Dear colleague,

When a molecule strikes a warm surface, the sign of its mean energy change depends on how its normal energy compares with the thermal energy of the solid. In the hard-cube model this comparison follows from one elastic collision and one average. I derive the mean loss for any impact speed, take the limit of a fast molecule, and then put in numbers for CO on Cu(111).

\section*{Premises and conventions}

\begin{enumerate}
\item The molecule is a rigid, structureless particle of mass $m$. The surface is represented by a cube of mass $M$ with a flat, smooth face parallel to the surface. The mass ratio is $\mu=m/M$.
\item The force at impact is impulsive and acts along the surface normal. The tangential velocity of the molecule is therefore conserved, and its energy change is the change of its normal energy.
\item The positive direction points into the solid. Just before impact the molecule has normal velocity $u>0$ and the cube has velocity $v$. The normal energy at impact is $E=\tfrac12 mu^2$.
\item The cube is free during the impact, and the collision is elastic.
\item Before each impact the cube velocity has the one-dimensional Maxwell distribution at the surface temperature $T_s$, with variance $\sigma^2=k_BT_s/M$. It is independent of the positions of the incoming molecules, which have uniform density in front of the cube.
\end{enumerate}

The quantity sought is the mean of $\Delta=E-E'$, where $E'$ is the normal energy of the molecule just after one impact. Positive $\Delta$ means that the molecule loses energy.

\section*{One collision}

Write $w=u-v$ for the approach velocity. An impact requires $w>0$. Conservation of momentum and kinetic energy reverses the relative velocity and leaves the centre-of-mass velocity
\begin{equation}
V=\frac{mu+Mv}{m+M}=\frac{\mu u+v}{1+\mu}
\end{equation}
unchanged. Before the impact $u=V+w/(1+\mu)$, and afterwards the sign of $w$ is reversed:
\begin{equation}
u'=V-\frac{w}{1+\mu}=u-\frac{2(u-v)}{1+\mu}.
\end{equation}
The energy loss is a difference of two squares,
\begin{equation}
\Delta=\frac m2(u-u')(u+u')
=\frac{2}{1+\mu}\,m\,w\,V .
\end{equation}
Inserting $w$ and $V$ gives
\begin{equation}
\Delta=\frac{2}{(1+\mu)^2}\,m\,(u-v)(\mu u+v).
\label{eq:single}
\end{equation}
A cube at rest takes the fraction $4\mu/(1+\mu)^2$ of the energy $E$. A cube moving towards the molecule with $v<-\mu u$ makes $\Delta$ negative, so the molecule gains energy.

\section*{The weight of each cube velocity}

During a short time $dt$, a cube with velocity $v<u$ is struck by the molecules in a layer of thickness $(u-v)\,dt$. The impact rate is therefore proportional to $u-v$, and a cube that moves towards the gas is struck more often than one that recedes at the same speed. The mean per impact must carry this factor in both numerator and denominator.

Measure velocities in units of $\sigma$:
\begin{equation}
x=\frac v\sigma,\qquad a=\frac u\sigma,\qquad
a^2=\frac{Mu^2}{k_BT_s}=\frac{2E}{\mu k_BT_s}.
\label{eq:a}
\end{equation}
Let
\begin{equation}
g(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad
G(a)=\int_{-\infty}^{a}g(x)\,dx
=\frac12\left[1+\operatorname{erf}\!\left(\frac{a}{\sqrt2}\right)\right].
\end{equation}
Since $m\sigma^2=\mu k_BT_s$, equation \eqref{eq:single} gives
\begin{equation}
\langle\Delta\rangle=\frac{2\mu k_BT_s}{(1+\mu)^2}\,\frac{N}{Z},
\label{eq:ratio}
\end{equation}
with
\begin{equation}
Z=\int_{-\infty}^{a}(a-x)\,g\,dx,\qquad
N=\int_{-\infty}^{a}(a-x)^2(\mu a+x)\,g\,dx .
\end{equation}

\section*{The integrals}

The relation $g'(x)=-x\,g(x)$ supplies the antiderivatives
\begin{equation}
xg=\frac{d}{dx}(-g),\quad
x^2g=\frac{d}{dx}(G-xg),\quad
x^3g=\frac{d}{dx}\left[-(x^2+2)g\right].
\end{equation}
All three vanish at $x\to-\infty$. With $G$ and $g$ now taken at $a$, the truncated moments are
\begin{align}
\int_{-\infty}^{a}xg\,dx&=-g,\\
\int_{-\infty}^{a}x^2g\,dx&=G-ag,\\
\int_{-\infty}^{a}x^3g\,dx&=-(a^2+2)g .
\end{align}
The first of them gives $Z=aG+g$. For $N$, expand the polynomial:
\begin{equation}
(a-x)^2(\mu a+x)=\mu a^3+(1-2\mu)a^2x-(2-\mu)ax^2+x^3 .
\end{equation}
Term by term,
\begin{align}
N&=\mu a^3G-(1-2\mu)a^2g-(2-\mu)a(G-ag)-(a^2+2)g\nonumber\\
&=aG\,(\mu a^2-2+\mu)+g\,(\mu a^2-2)\nonumber\\
&=(\mu a^2-2)(aG+g)+\mu aG .
\label{eq:N}
\end{align}
In the second line the coefficient of $a^2g$ is $-(1-2\mu)+(2-\mu)-1=\mu$. Division by $Z$ leaves
\begin{equation}
\frac NZ=\mu a^2-2+\mu q,\qquad
q(a)=\frac{aG(a)}{aG(a)+g(a)} .
\end{equation}
By \eqref{eq:a}, $\mu a^2=2E/(k_BT_s)$. Equation \eqref{eq:ratio} then becomes
\begin{equation}
\boxed{\;\langle\Delta\rangle=\frac{4\mu}{(1+\mu)^2}
\left[E-\left(1-\frac{\mu q}{2}\right)k_BT_s\right]\;}
\label{eq:full}
\end{equation}
for every $u>0$ under the five premises.

\section*{The fast molecule}

For $a>0$ we have $G>\tfrac12$, and hence
\begin{equation}
0<1-q=\frac{g}{aG+g}<\frac{2}{a}\,g(a).
\end{equation}
The right-hand side tends to zero as $a\to\infty$, so $q\to1$. A molecule much faster than the thermal cube, $a\gg1$ or equivalently $E\gg\mu k_BT_s/2$, therefore has the mean loss
\begin{equation}
\langle\Delta\rangle_{\rm fast}=\frac{4\mu}{(1+\mu)^2}
\left[E-\left(1-\frac\mu2\right)k_BT_s\right].
\label{eq:fast}
\end{equation}
Subtracting \eqref{eq:full} from \eqref{eq:fast} gives the error of this limit:
\begin{equation}
\langle\Delta\rangle_{\rm fast}-\langle\Delta\rangle
=\frac{2\mu^2}{(1+\mu)^2}(1-q)\,k_BT_s>0 .
\end{equation}

\section*{Which molecules gain energy}

The bracket in \eqref{eq:fast} changes sign at $E=(1-\mu/2)k_BT_s$. There $a^2=(2-\mu)/\mu$, which is large if $\mu\ll1$. For a light molecule the sign change thus lies within the fast regime. For a heavier one, \eqref{eq:full} settles the question.

As $a$ grows, $aG$ increases and $g$ decreases, so $q$ rises steadily from 0 to 1. The bracket in \eqref{eq:full} therefore increases with $E$. It equals $-k_BT_s$ in the limit $E\to0$ and is positive at $E=k_BT_s$. Hence it has one zero $E_0$, fixed by
\begin{equation}
E_0=\left[1-\frac\mu2\,q(a_0)\right]k_BT_s,\qquad
a_0^2=\frac{2E_0}{\mu k_BT_s}.
\label{eq:zero}
\end{equation}
Molecules with $E<E_0$ gain energy on average, and molecules with $E>E_0$ lose it. Since $0<q<1$, the zero obeys $(1-\mu/2)k_BT_s<E_0<k_BT_s$.

\section*{A check by thermal balance}

Let the gas velocity $u$ take both signs with a Maxwell distribution at the same temperature $T_s$, so that receding molecules can be overtaken by the cube. The total energy exchange must then vanish. The velocities $u$ and $v$ are independent Gaussian variables with variances $k_BT_s/m$ and $k_BT_s/M$, and
\begin{equation}
\langle (\mu u+v)(u-v)\rangle
=\mu\frac{k_BT_s}{m}-\frac{k_BT_s}{M}=0 .
\end{equation}
Thus $V$ and $w$ are uncorrelated. Being jointly Gaussian, they are independent. The energy exchanged per unit time is proportional to the average of $w\,\Delta$ over $w>0$, and $\Delta$ is proportional to $wV$. The average factorises into that of $w^2$ over $w>0$ times $\langle V\rangle=0$. The balance holds.

\section*{CO on Cu(111)}

Let the molecule have the mass of CO, $m=28.010$ amu, and let the cube have the mass of one Cu atom, $M=63.546$ amu. That the cube consists of one atom is an assumption of the model. Then $\mu=0.441$. The surface is at $T_s=300$ K, so $k_BT_s=25.9$ meV.

The molecule arrives with normal energy $E_i=0.10$ eV. Between molecule and solid I take a static square well with an assumed depth $D=0.50$ eV, whose flat bottom contains the whole motion of the cube face. Energy conservation at the edge of the well gives the energy at impact,
\begin{equation}
E=E_i+D=0.600\ \text{eV}.
\end{equation}
The speed ratio is $a=10.3$. Equation \eqref{eq:full} gives
\begin{equation}
\langle\Delta\rangle=0.492\ \text{eV},\qquad
\langle E'\rangle=E-\langle\Delta\rangle=0.108\ \text{eV},
\end{equation}
and the fast limit \eqref{eq:fast} gives the same loss to the figures printed.

The mean energy after impact lies below the well depth. This also limits direct escape. To leave after the first impact the molecule needs $E'\ge D$. Since $E'$ is not negative, Markov's inequality yields
\begin{equation}
P(\text{escape after first impact})\le\frac{\langle E'\rangle}{D}
\approx 0.22.
\end{equation}
In this model at least a fraction of about $0.78$ of the molecules is still bound after the first impact.

The numerical solution of \eqref{eq:zero} is $E_0=20.35$ meV, while the fast limit puts the sign change at $20.15$ meV. Both lie below $D$. Every molecule that enters this well from outside has $E\ge D>E_0$ and so belongs to a group that loses energy on average at its first impact. A bound molecule that meets the cube with $E<E_0$, under the same premises, gains energy on average.

At which impact energies does the molecule gain energy on average, and how well does the fast limit describe that gain? The figure shows the mean loss from \eqref{eq:full} and its fast limit \eqref{eq:fast} against $E$, for $\mu=0.441$ and $T_s=300$ K. The full result is negative to the left of $E_0$, where the molecule gains energy; the fast limit nearly coincides with it around the sign change but understates the gain as $E$ approaches zero.

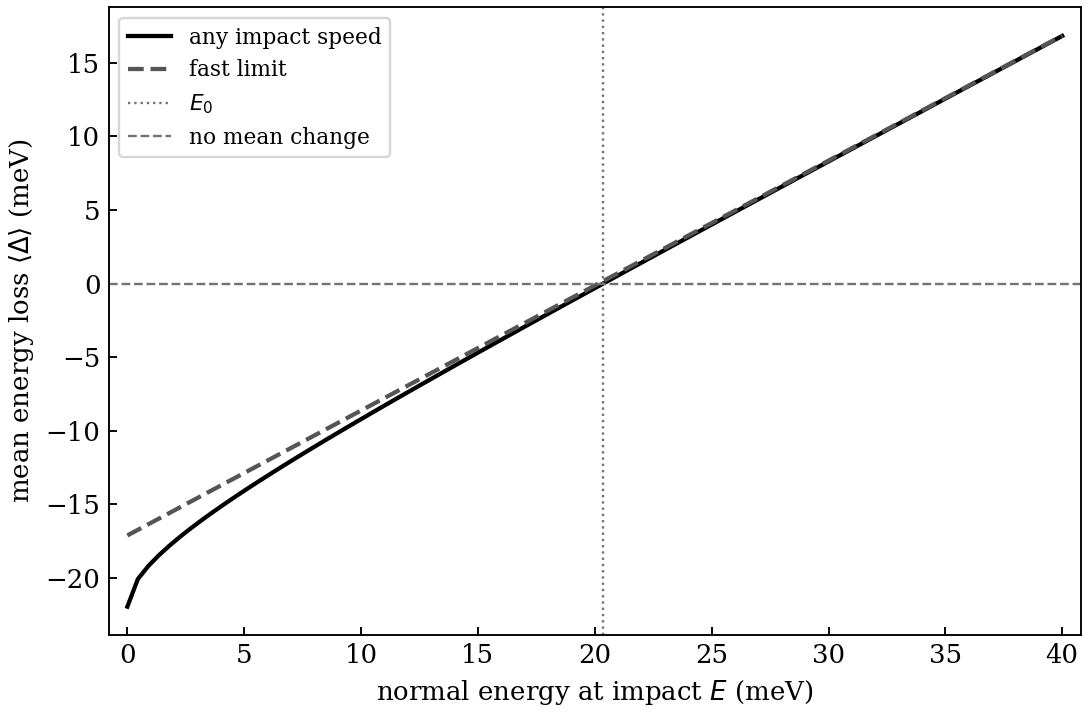

